Dear colleague,

A wafer face that captures every metal atom reaching it from a deep, unstirred liquid gains, in a time t, the areal density

N₀(t) = 2 C √(D t/π),   (1)

where C is the number of dissolved metal atoms per volume at the start and D is their diffusion coefficient. No other behaviour of the face can collect more by diffusion alone. Below I derive both statements, find what a slower surface reaction and a finite depth of liquid change, and then put in numbers for zinc in your alkaline bath.

PREMISES AND CONVENTIONS

Let x be the distance from the wafer face into the liquid, so that the liquid fills x > 0. The face is flat and stays at x = 0. The concentration c(x,t) is a number of metal atoms per volume and does not vary along the face. I assume the following.

(a) The liquid is at rest, and no electric field drives the ions. The flux in the +x direction is then given by Fick's first law, J = −D ∂c/∂x, with D constant.

(b) The liquid neither releases nor removes dissolved metal in its interior.

(c) At t = 0 the concentration is C everywhere in the liquid.

(d) The liquid is deep: it extends to x → ∞, and c remains bounded.

(e) The face is a perfect sink: c(0,t) = 0 for t > 0.

N(t) is the net number of atoms per area that has passed from the liquid to one face since immersion. If the face was clean at t = 0, N is its metal coverage; otherwise N is the gain. The rate of uptake is the flux towards the face, in the −x direction:

j(t) = dN/dt = D ∂c/∂x at x = 0.   (2)

Premises (a) and (b) give the diffusion equation. The number of atoms between two planes changes by the difference of the fluxes through them, so ∂c/∂t = −∂J/∂x, and therefore

∂c/∂t = D ∂²c/∂x².   (3)

THE CONCENTRATION PROFILE

The premises contain no fixed length. If x is replaced by λx and t by λ²t, with any λ > 0, equation (3) and the conditions (c), (d) and (e) keep their form. The bounded solution of this initial and boundary value problem is unique, so c(λx, λ²t) = c(x,t). The choice λ = 1/√t shows that c depends on x and t through x/√t alone. I therefore write

c = C f(η),   η = x/(2√(D t)).

The derivatives of η are ∂η/∂x = 1/(2√(D t)) and ∂η/∂t = −η/(2t). The two sides of equation (3) become

∂c/∂t = −C η f′/(2t),
D ∂²c/∂x² = C f″/(4t).

Equating them and multiplying by 4t/C gives

f″ + 2η f′ = 0.

This is a first-order equation for f′, with the solution f′ = A exp(−η²). The sink requires f(0) = 0, so f is the integral of f′ from 0 to η. The initial condition requires f → 1 as η → ∞, because at fixed x > 0 the limit t → 0 sends η to infinity. Since the integral of exp(−η²) from 0 to ∞ is √π/2, the constant is A = 2/√π. Hence f is the error function, and

c(x,t) = C erf( x/(2√(D t)) ).   (4)

THE UPTAKE

The slope of the profile at the face is

∂c/∂x at x = 0  =  C · (2/√π) · 1/(2√(D t))  =  C/√(π D t).

Equation (2) then gives the rate of uptake

j₀(t) = C √(D/(π t)).   (5)

It diverges as t → 0, where the profile is a step, but its time integral is finite. Since the integral of s^(−1/2) from 0 to t is 2√t,

N₀(t) = ∫₀^t j₀(s) ds = 2 C √(D t/π),

which is equation (1).

The same number follows from what the liquid has lost. With erfc = 1 − erf, the missing atoms per area are

∫₀^∞ (C − c) dx = 2 C √(D t) ∫₀^∞ erfc(z) dz.

Integration by parts gives

∫₀^∞ erfc(z) dz = [z erfc(z)]₀^∞ + (2/√π) ∫₀^∞ z exp(−z²) dz = 0 + 1/√π.   (6)

The loss is 2 C √(D t/π), equal to the gain of the face.

It is useful to define the length δ = N₀/C = 2√(D t/π). The face has collected as many atoms as a liquid layer of thickness δ held at the start. Four times the immersion time doubles δ and N₀, while twice the bulk concentration doubles N₀ and leaves δ unchanged.

WHY THIS IS AN UPPER BOUND

Now drop premise (e) and keep the others. Let the concentration next to the face be any bounded function c_s(t) = c(0,t). It may result from slow adsorption, from a face that fills up, or from atoms that return to the liquid. The one property needed is that a concentration cannot be negative: c_s ≥ 0.

Fix the final time t, and for earlier times s define the weight

W(x,s) = erfc( x/(2√(D(t − s))) ),   0 ≤ s < t.

Since 1 − erf(x/(2√(D τ))) satisfies the diffusion equation in the time τ, and τ = t − s runs backwards in s,

∂W/∂s = −D ∂²W/∂x².

Moreover W(0,s) = 1, W vanishes as x → ∞, and its slope at the face is −1/√(π D(t − s)).

Consider the weighted amount of metal in the liquid,

M(s) = ∫₀^∞ W(x,s) c(x,s) dx.

Its derivative follows from the equations for W and c and one integration by parts:

dM/ds = D ∫₀^∞ (W ∂²c/∂x² − c ∂²W/∂x²) dx
      = D [W ∂c/∂x − c ∂W/∂x]₀^∞
      = −j(s) − c_s(s) √(D/(π(t − s))).

The upper limit contributes nothing, because W and its slope decay there like a Gaussian. In the last line the first term is the uptake rate (2), and the second comes from the slope of W at the face.

Integrate from s = 0 to s = t. At the start c = C, so equation (6) gives M(0) = 2 C √(D t/π) = N₀(t). As s → t, M(s) is at most the largest value of c times 2√(D(t − s)/π), which tends to zero. Therefore

N(t) = N₀(t) − ∫₀^t c_s(s) √(D/(π(t − s))) ds.   (7)

The integrand is nowhere negative, so N(t) ≤ N₀(t). Equality requires c_s = 0 at almost all times up to t, which is the perfect sink. This proves the bound under premises (a) to (d), whatever the chemistry at the face.

A FACE WITH A FINITE CAPTURE RATE

Equation (7) gives the size of the shortfall once c_s is known. Take a face that captures atoms at the rate k c(0,t) per area, where k is a constant velocity. With κ = k/D, the boundary condition is

∂c/∂x = κ c at x = 0.

Define

E(x,t) = exp(κx + κ²D t) erfc( x/(2√(D t)) + κ√(D t) ),
G(x,t) = exp(−x²/(4D t))/√(π D t).

I claim that the profile is

c = C [ erf(x/(2√(D t))) + E ].   (8)

To check it, differentiate E. The exponent in E cancels against the cross term and the constant term of the squared argument of erfc, which leaves

∂E/∂x = κE − G,
∂²E/∂x² = κ²E − κG + xG/(2D t),
∂E/∂t = κ²D E − κD G + xG/(2t).

The third line is D times the second, so E satisfies equation (3), as the erf term does. The x-derivative of the erf term is G. Hence ∂c/∂x = C(G + κE − G) = CκE. At x = 0 the erf term vanishes and c = CE, so the boundary condition holds.

For the initial condition, use erfc(u) ≤ exp(−u²) for u ≥ 0. It gives E ≤ exp(−x²/(4D t)), so E vanishes as t → 0 at every x > 0, and c → C as required.

The uptake is again the loss of the liquid. Integrating ∂E/∂x = κE − G over all x > 0, with ∫₀^∞ G dx = 1, gives ∫₀^∞ E dx = [1 − E(0,t)]/κ. With z = κ√(D t) = k√(t/D), the result is

N_k(t) = N₀(t) − (C D/k) [1 − exp(z²) erfc(z)].   (9)

The shortfall is smaller than C D/k, since exp(z²) erfc(z) is positive. It therefore vanishes at fixed t as k → ∞. This is the sense in which premise (e) describes a face that captures every arriving atom.

A BATH OF FINITE DEPTH

Replace premise (d) by a wall at x = L that metal neither enters nor leaves, so that ∂c/∂x = 0 there. For the perfect sink, reflection of the erfc profile at the wall and at the face gives

c_L = C { 1 − Σ (−1)^n [ erfc((2nL + x)/(2√(D t))) + erfc((2(n+1)L − x)/(2√(D t))) ] },

with the sum over n = 0, 1, 2, and so on. Every term satisfies equation (3). At x = 0 neighbouring terms cancel and leave erfc(0) = 1, so c_L = 0. Replacing x by 2L − x exchanges the two terms in each bracket, so the slope at x = L is zero. As t → 0, each erfc vanishes for 0 < x ≤ L, and c_L → C. The slope at the face gives the uptake rate

j_L(t) = j₀(t) { 1 − 2 [ q − q⁴ + q⁹ − … ] },   q = exp(−L²/(D t)).   (10)

The exponents are the squares of the whole numbers. The terms in the square bracket alternate in sign and decrease in size, so their sum lies between 0 and q. Since q grows with time, its value at the final time bounds it throughout the immersion. Integration over time gives

0 ≤ 1 − N_L/N₀ ≤ 2 exp(−L²/(D t)).   (11)

A finite depth thus lowers the uptake of the sink.

The bound for an arbitrary face also survives. Repeat the argument for equation (7) on 0 < x < L with the weight W_L(x,s) = 1 − c_L(x, t − s)/C. It equals 1 at the face, has zero slope at the wall, and vanishes as s → t. The result is

N(t) = N_L(t) − ∫₀^t c_s(s) j_L(t − s)/C ds.

By the maximum principle c_L is nowhere negative. As it is zero at the face, its slope there is not negative, so j_L ≥ 0. Hence N ≤ N_L ≤ N₀.

ZINC IN THE ALKALINE BATH

Take a bath at 60 °C with 10⁻⁹ g/cm³ of dissolved zinc, an immersion of 600 s, and 5 mm of liquid between the wafer face and the opposite wall. I treat all dissolved Zn²⁺, with whatever ligands it carries, as one species with an assumed diffusion coefficient D = 1.5 × 10⁻⁵ cm²/s at the bath temperature. The temperature enters the estimate through D alone. The numbers below belong to this model.

With an atomic mass of 65.38 amu, the mass concentration corresponds to

C = 9.21 × 10¹² zinc atoms per cm³.

The equivalent emptied layer is

δ = 2√(D t/π) = 1.07 mm,

and the upper bound on the zinc gained by one face is

N₀ = C δ = 9.86 × 10¹¹ atoms per cm².

The wall is far enough away for the deep-liquid result: by (11), it lowers the uptake of a perfect sink by a fraction of at most 1.7 × 10⁻¹².

If the face instead captures zinc with an assumed rate constant k = 10⁻³ cm/s, equation (9) gives 8.60 × 10¹¹ atoms per cm², which is 0.872 of the bound.

The step from the perfect sink to a finite capture rate, equation (9), is plotted against immersion time for k = 0.001 cm/s and for a face ten times slower, together with the bound N₀, with C and D held at the values above. The faster face starts well below the bound and draws close to it as the immersion goes on. The slower face also gains on the bound, but stays below half of it over the whole range shown.

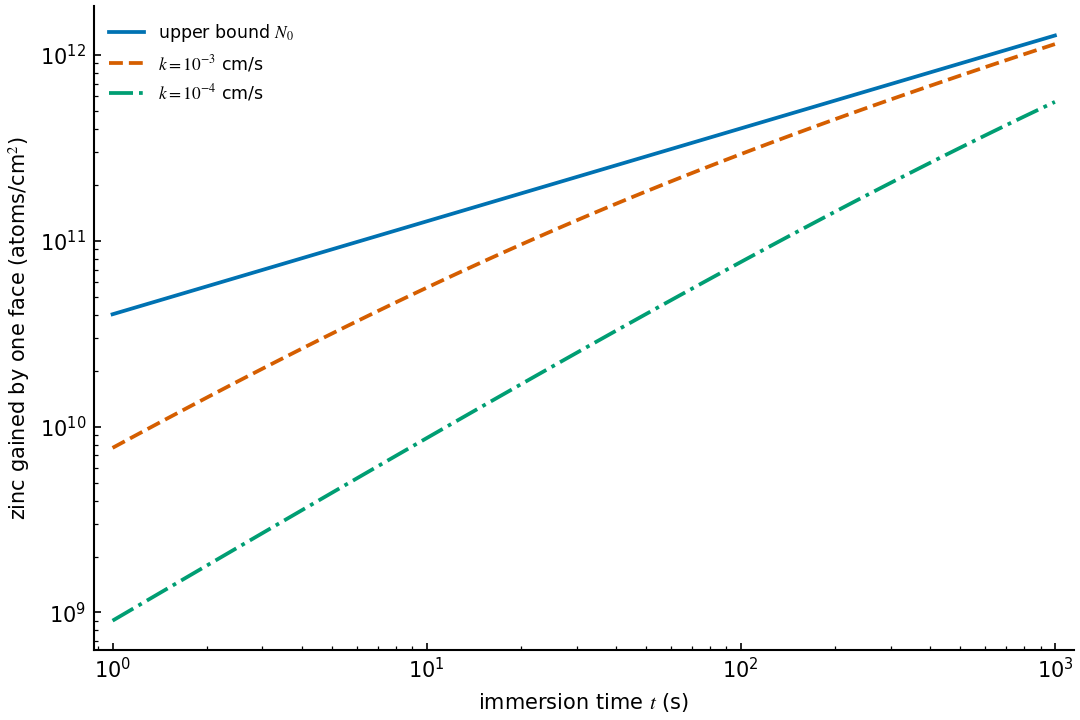

The bound can also be turned round to set a bath specification. Suppose the gain must stay at or below 10¹⁰ atoms per cm² in the same immersion. Under the premises of the bound, and with the same D, it is sufficient that

C ≤ (N/2) √(π/(D t)) = 9.34 × 10¹⁰ atoms per cm³,

with N the permitted gain. This is a zinc mass concentration of 1.01 × 10⁻¹¹ g/cm³, and it secures the limit whatever fraction of the arriving zinc the face retains.